\section*{Energy release rate of a pressurised blister}

\subsection*{Statement}

A film covers a flat substrate and is detached over a disc of radius $a$ and area $A=\pi a^2$. A pressure difference $p>0$ lifts it to the height $w(r)$, with $w_0=w(0)$, and encloses the volume $V$ between film and substrate. Let $U$ be the elastic energy of the film and
\begin{equation}
\Pi = U-pV ,\qquad G=-\left(\frac{\partial \Pi}{\partial A}\right)_{p}
\label{def}
\end{equation}
the potential energy at fixed pressure and the energy release rate per detached area. With bending rigidity $D$ (an energy), two-dimensional Young's modulus $Y$ (a force per length) and Poisson's ratio $\nu$, the following holds.

\textbf{(a) Plate limit.} If bending alone carries the load,
\begin{equation}
w_0=\frac{pa^4}{64D},\qquad G=\frac{p\,w_0}{2}=\frac{p^2a^4}{128D}.
\label{plate}
\end{equation}

\textbf{(b) Membrane limit (Hencky).} If stretching alone carries the load,
\begin{equation}
G=\frac54\,\frac{pV}{\pi a^2}=\beta\,Y\left(\frac{w_0}{a}\right)^4 ,
\label{memb}
\end{equation}
where the number $\beta$ depends on $\nu$ alone.

\textbf{(c) Spontaneous bubble.} Let a fixed amount of gas fill the blister, and let detaching the film cost the energy $\Gamma$ per area. In equilibrium $G=\Gamma$. In the membrane limit the aspect ratio is then independent of size,
\begin{equation}
\frac{w_0}{a}=\left(\frac{\Gamma}{\beta Y}\right)^{1/4},
\label{aspect}
\end{equation}
whereas in the plate limit it grows in proportion to the radius,
\begin{equation}
\frac{w_0}{a}=a\sqrt{\frac{\Gamma}{32D}} .
\label{aspectplate}
\end{equation}

\subsection*{Premises and conventions}

\begin{enumerate}
\item The film is linearly elastic and isotropic in its plane. The deflection is axisymmetric with small slope, so that $w'^2$ is kept in the radial strain and higher powers of $w'$ are dropped. A prime on $w$, $u$, $N_r$ and $N_\theta$ means $d/dr$.
\item The attached film is flat and free of stress, and it does not slide. At $r=a$ this gives $w=0$ and radial displacement $u=0$; a plate has $w'=0$ there as well.
\item The pressure difference $p$ is uniform. It equals the inner pressure $p_g$ minus the outer pressure $p_e\ge 0$.
\item $\Gamma$ is constant, and the detached region stays circular.
\item $0\le\nu\le 1/2$.
\end{enumerate}

\subsection*{Proof of (a): the plate}

Without membrane forces the deflection obeys
\begin{equation}
D\,\nabla^2\nabla^2 w=p,\qquad \nabla^2=\frac{d^2}{dr^2}+\frac1r\frac{d}{dr}.
\end{equation}
The solution that is regular at $r=0$ and satisfies $w(a)=w'(a)=0$ is
\begin{equation}
w=\frac{p}{64D}\,(a^2-r^2)^2 ,
\end{equation}
because $\nabla^2\nabla^2 r^4=64$, while $r^2$ and constants contribute nothing. Setting $r=0$ gives $w_0$ in \eqref{plate}. The volume is
\begin{equation}
V=\int_0^a 2\pi r\,w\,dr=\frac{\pi p a^6}{192D}=\frac{\pi a^2w_0}{3}.
\end{equation}
The elastic energy is the work done in raising the pressure from zero at fixed $a$. Since $V$ is proportional to $p$, this work is $U=pV/2$, and
\begin{equation}
\Pi=-\frac{pV}{2}=-\frac{\pi p^2a^6}{384D}.
\end{equation}
With $dA=2\pi a\,da$,
\begin{equation}
G=-\frac{1}{2\pi a}\frac{\partial\Pi}{\partial a}
=\frac{1}{2\pi a}\,\frac{6\pi p^2a^5}{384D}=\frac{p^2a^4}{128D}=\frac{pw_0}{2}.
\end{equation}
This proves (a).

\subsection*{Proof of (b): the membrane}

\textbf{Field equations.} Let $N_r$ and $N_\theta$ be the radial and hoop forces per length. The strains and Hooke's law are
\begin{equation}
\varepsilon_r=u'+\tfrac12w'^2=\frac{N_r-\nu N_\theta}{Y},\qquad
\varepsilon_\theta=\frac ur=\frac{N_\theta-\nu N_r}{Y}.
\label{hooke}
\end{equation}
In-plane equilibrium, and vertical equilibrium of the disc inside radius $r$, require
\begin{equation}
(rN_r)'=N_\theta,\qquad N_r w'=-\frac{pr}{2}.
\label{equil}
\end{equation}
Eliminating $u$ from \eqref{hooke} gives $\varepsilon_r=(r\varepsilon_\theta)'+w'^2/2$. Inserting the forces and using $(rN_r)'=N_\theta$, the terms with $\nu$ cancel and
\begin{equation}
N_r-N_\theta=rN_\theta'+\tfrac12Yw'^2 .
\end{equation}
Since $N_r-N_\theta=-rN_r'$, this is
\begin{equation}
r\,(N_r+N_\theta)'+\tfrac12 Yw'^2=0 .
\label{compat}
\end{equation}

\textbf{Scaled form.} Put $x=r^2/a^2$, so that $r\,d/dr=2x\,d/dx$ and $N_\theta=N_r+2x\,dN_r/dx$. With $w'=-pr/(2N_r)$, equation \eqref{compat} divided by $4x$ becomes
\begin{equation}
x\frac{d^2N_r}{dx^2}+2\frac{dN_r}{dx}=-\frac{Yp^2a^2}{32N_r^2}.
\end{equation}
Write $N_r=S\,n(x)$ with $S^3=Yp^2a^2/32$. Then
\begin{equation}
x\,\frac{d^2n}{dx^2}+2\frac{dn}{dx}=-\frac1{n^2},\qquad
(1-\nu)\,n+2\frac{dn}{dx}=0\ \text{ at } x=1 .
\label{scaled}
\end{equation}
The second condition is $u(a)=0$, that is $N_\theta=\nu N_r$. Neither $p$, $a$ nor $Y$ appears in \eqref{scaled}, so $n(x)$ depends on $\nu$ alone.

\textbf{Solution.} Let $f(y)$ be the regular solution of
\begin{equation}
y\,\frac{d^2f}{dy^2}+2\frac{df}{dy}=-\frac1{f^2},\qquad f(0)=1 .
\label{feq}
\end{equation}
It exists near $y=0$ as a convergent power series by the Briot--Bouquet theorem: with $g=y\,df/dy$ the system is $y\,df/dy=g$, $y\,dg/dy=-g-y/f^2$, whose linear part has the eigenvalues $0$ and $-1$, none of them a positive integer. Write $f=\sum b_ky^k$ and $f^{-2}=\sum h_ky^k$ with $b_0=h_0=1$. Comparing powers in \eqref{feq}, and in $f\,(f^{-2})'=-2f'f^{-2}$ with the prime meaning $d/dy$, gives
\begin{equation}
b_k=-\frac{h_{k-1}}{k(k+1)},\qquad
h_k=-\frac1k\sum_{j=1}^{k}(k+j)\,b_j\,h_{k-j}\qquad(k\ge1).
\label{rec}
\end{equation}
The series begins $f=1-y/2-y^2/6-\dots$. By induction each $h_k$ is positive and each $b_k$ with $k\ge1$ is negative.

For $B>0$ the function $n(x)=B\,f(x/B^3)$ solves the differential equation in \eqref{scaled}, since both sides scale as $B^{-2}$. The edge condition becomes
\begin{equation}
(1-\nu)f(y_1)+2y_1\frac{df}{dy}(y_1)=0,\qquad y_1=B^{-3}.
\label{edge}
\end{equation}
This has one root with $f>0$ on $[0,y_1]$. To see it, write \eqref{feq} as $(y^2 df/dy)'=-y/f^2$. While $0<f\le1$, integration gives $df/dy\le-1/2$, so $f$ reaches zero at some $y_0\le2$. The left side of \eqref{edge} starts at $1-\nu>0$ and is negative close to $y_0$, so a root exists. The solution is analytic while $f>0$, and the coefficients $b_k$ with $k\ge1$ share one sign. By Pringsheim's theorem the series therefore converges up to $y_0$. There $f$ and $y\,df/dy$ both decrease, so the root is unique.

\textbf{Height and volume.} Integrating $w'=-pr/(2N_r)$ with $w(a)=0$, and integrating $V$ by parts, gives
\begin{equation}
w_0=\frac{pa^2}{4S}\int_0^1\frac{dx}{n},\qquad
V=-\int_0^a\pi r^2w'\,dr=\pi a^2\,\frac{pa^2}{4S}\int_0^1\frac{x\,dx}{n}.
\end{equation}
Because $pa^2/(4S)=(pa^4/2Y)^{1/3}$,
\begin{equation}
w_0=I_0\left(\frac{pa^4}{2Y}\right)^{1/3},\qquad
V=\pi a^2I_1\left(\frac{pa^4}{2Y}\right)^{1/3},
\label{wV}
\end{equation}
\begin{equation}
I_0=y_1^{-2/3}\int_0^{y_1}\frac{dy}{f},\qquad
I_1=y_1^{-5/3}\int_0^{y_1}\frac{y\,dy}{f}.
\label{I}
\end{equation}
Hence $V=\kappa\,\pi a^2w_0$ with $\kappa=I_1/I_0$.

\textbf{Energy release rate.} Equation \eqref{wV} says that $V$ is proportional to $A^{5/3}p^{1/3}$. Solved for the pressure it reads
\begin{equation}
p=4k\,\frac{V^3}{A^5},
\label{pV}
\end{equation}
with $k$ independent of $V$ and $A$. The elastic energy is the work at fixed $A$,
\begin{equation}
U=\int_0^V p\,dV=k\,\frac{V^4}{A^5}=\frac{pV}{4}.
\label{U}
\end{equation}
Therefore $\Pi=-3pV/4$. At fixed $p$ this is proportional to $A^{5/3}$, and
\begin{equation}
G=\frac34\cdot\frac53\,\frac{pV}{A}=\frac54\,\frac{pV}{\pi a^2}.
\end{equation}
Inserting $V=\kappa\pi a^2w_0$ and $p=2Yw_0^3/(I_0^3a^4)$ from \eqref{wV} gives
\begin{equation}
G=\beta Y\left(\frac{w_0}{a}\right)^4,\qquad \beta=\frac{5\kappa}{2I_0^3}.
\label{beta}
\end{equation}
This proves (b).

\textbf{Edge form.} The same $G$ follows from the fields at the rim. Let $W=(N_r\varepsilon_r+N_\theta\varepsilon_\theta)/2$ be the energy per area, and let $\delta$ denote the derivative with respect to $a$ at fixed $r$ and $p$. In $\partial\Pi/\partial a$ the moving limit of integration contributes $2\pi a\,W(a)$. The change of the fields, integrated by parts, leaves by equilibrium the boundary term $2\pi a\,N_r(\delta u+w'\delta w)$. Since $u$ and $w$ vanish at the rim for every $a$, $\delta u=-u'$ and $\delta w=-w'$ there. With $\varepsilon_\theta(a)=0$ and $\varepsilon_r(a)=(1-\nu^2)N_r/Y$,
\begin{equation}
G=N_ru'+N_rw'^2-W=\left[\frac{(1-\nu^2)N_r^2}{2Y}+\frac{N_rw'^2}{2}\right]_{r=a}.
\label{rim}
\end{equation}

\subsection*{Proof of (c): the spontaneous bubble}

\textbf{Equilibrium.} Let the gas have the free energy $F_g(V)$ at fixed temperature and amount, with $p_g=-dF_g/dV$. The total energy is
\begin{equation}
\Phi(V,A)=U(V,A)+F_g(V)+p_eV+\Gamma A .
\end{equation}
Stationarity in $V$ gives $\partial U/\partial V=p_g-p_e=p$. Stationarity in $A$ gives
\begin{equation}
-\left(\frac{\partial U}{\partial A}\right)_V=\Gamma .
\end{equation}
The left side is $G$, although the pressure is not held fixed here. Indeed, differentiating $\Pi=U-pV$ at fixed $p$,
\begin{equation}
\left(\frac{\partial\Pi}{\partial A}\right)_p
=\left(\frac{\partial U}{\partial A}\right)_V
+\left(\frac{\partial U}{\partial V}-p\right)\left(\frac{\partial V}{\partial A}\right)_p
=\left(\frac{\partial U}{\partial A}\right)_V .
\end{equation}
So $G=\Gamma$. Solving \eqref{beta} for $w_0/a$ gives \eqref{aspect}. In the plate limit $p=64Dw_0/a^4$ turns \eqref{plate} into $G=32Dw_0^2/a^4$, which gives \eqref{aspectplate}. The two aspect ratios coincide at the radius
\begin{equation}
a_*=\left(\frac{\Gamma}{\beta Y}\right)^{1/4}\sqrt{\frac{32D}{\Gamma}} .
\label{cross}
\end{equation}

\textbf{Pressure.} In the membrane limit, $G=\Gamma$ and $V=\kappa\pi a^2w_0$ give
\begin{equation}
p=\frac{4\Gamma}{5\kappa w_0}.
\label{pbub}
\end{equation}
At constant aspect ratio the pressure difference falls as $1/a$.

\textbf{Stability in the membrane limit.} For $\mathcal N$ molecules of an ideal gas, $p_g=\mathcal Nk_BT/V$. With $U=kV^4/A^5$ the second derivatives of $\Phi$ are
\begin{equation}
\Phi_{VV}=\frac{12kV^2}{A^5}+\frac{p_g}{V},\quad
\Phi_{AA}=\frac{30kV^4}{A^7},\quad
\Phi_{VA}=-\frac{20kV^3}{A^6},
\end{equation}
and with \eqref{pV}
\begin{equation}
\Phi_{VV}\Phi_{AA}-\Phi_{VA}^2=\frac{30kV^3}{A^7}\left(p_g-\frac p3\right).
\end{equation}
Since $p_g=p+p_e\ge p$, this is positive, and so is $\Phi_{AA}$. The bubble is a local minimum with respect to $V$ and $A$. At fixed pressure, by contrast, $G$ grows with $A$ as $A^{2/3}$, so $\Pi+\Gamma A$ has a maximum where $G=\Gamma$, and the blister is unstable. The trapped amount of gas thus stabilises the radius. Along \eqref{aspect}, $pV$ grows as $a^2$ and $p_eV$ as $a^3$, so $\mathcal N$ increases with $a$ and each amount of gas belongs to one radius.

\subsection*{Illustration: a hydrogen-filled dome in MoS$_2$}

Consider a model dome of radius $a=$ 1000 nm whose lid is one layer of MoS$_2$ on a MoS$_2$ crystal. It is filled with H$_2$, treated as an ideal gas, at 300 K and an outer pressure of 0.1 MPa.

\textbf{Stiffness.} The compiled values for 2H-MoS$_2$ are $C_{11}=$ 238 GPa (Guerrero 2021) and $c=$ 12.294 \AA\ (arXiv:1605.07067). The cell of height $c$ holds two layers, so one layer is given the thickness $c/2$ and the bulk constant $C_{11}$. The model assumes $C_{13}=0$, so that stress-free faces leave the in-plane constants unchanged. It also assumes $\nu=$ 0.25. Comparing $N_r=(c/2)(C_{11}\varepsilon_r+C_{12}\varepsilon_\theta)$ with Hooke's law \eqref{hooke} gives
\begin{equation}
Y=\frac{c}{2}\,C_{11}(1-\nu^2),
\end{equation}
which is 137 N/m.

\textbf{Membrane numbers.} With the series \eqref{rec} cut after $y^{10}$, condition \eqref{edge} has the root $y_1=$ 0.405. The integrals \eqref{I} are $I_0=$ 0.839 and $I_1=$ 0.438, so that $\kappa=$ 0.523 and $\beta=$ 2.21.

\textbf{Shape.} For an assumed separation energy $\Gamma=$ 0.2 J/m$^2$, equation \eqref{aspect} gives $w_0/a=$ 0.160, hence a height of 160 nm.

\textbf{Pressure and gas content.} Equation \eqref{pbub} gives $p=$ 1.91 MPa. The volume $V=\kappa\pi a^2w_0$ then holds $\mathcal N=(p+p_e)V/(k_BT)=$ 1.28 × 10⁸ molecules.

\textbf{Place relative to the plate limit.} With an assumed rigidity $D=$ 10 eV, the plate and membrane aspect ratios coincide at $a_*=$ 2.57 nm, and the dome radius is 390 times as large. Scaling lengths in the plane by $a$, heights by $w_0$ and forces per length by $Y(w_0/a)^2$ puts the factor $D/(Yw_0^2)$ before the bending term. This factor, which the membrane limit sets to zero, is 4.55 × 10⁻⁷ here.

In the plate limit the equilibrium aspect ratio rises in proportion to the radius, whereas in the membrane limit it is the same at every radius. Both are plotted for $\Gamma=$ 0.2 J/m$^2$, $D=$ 10 eV, $Y=$ 137 N/m and $\nu=$ 0.25. The lines cross at $a_*$; at smaller radii the plate limit gives the flatter bubble, at larger radii the membrane limit does.

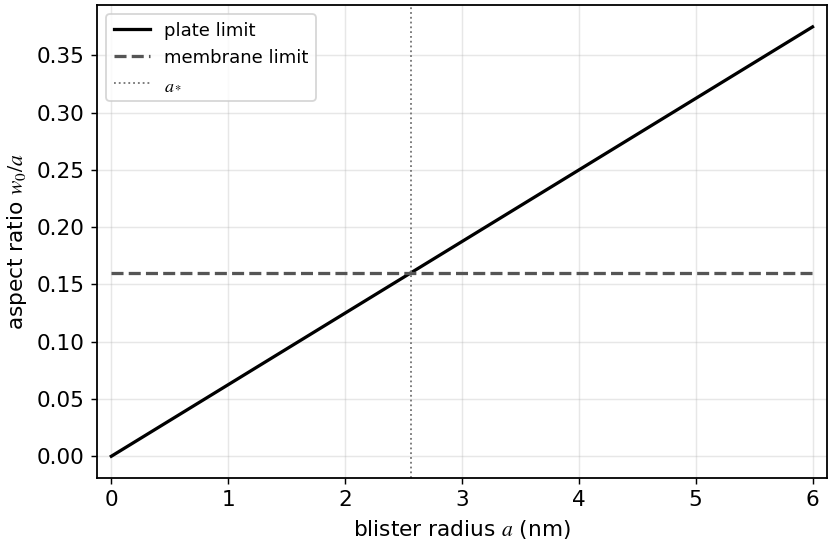

For this model dome the aspect ratio $w_0/a=$ 0.160 holds at every radius for which the premises of the membrane limit are adopted.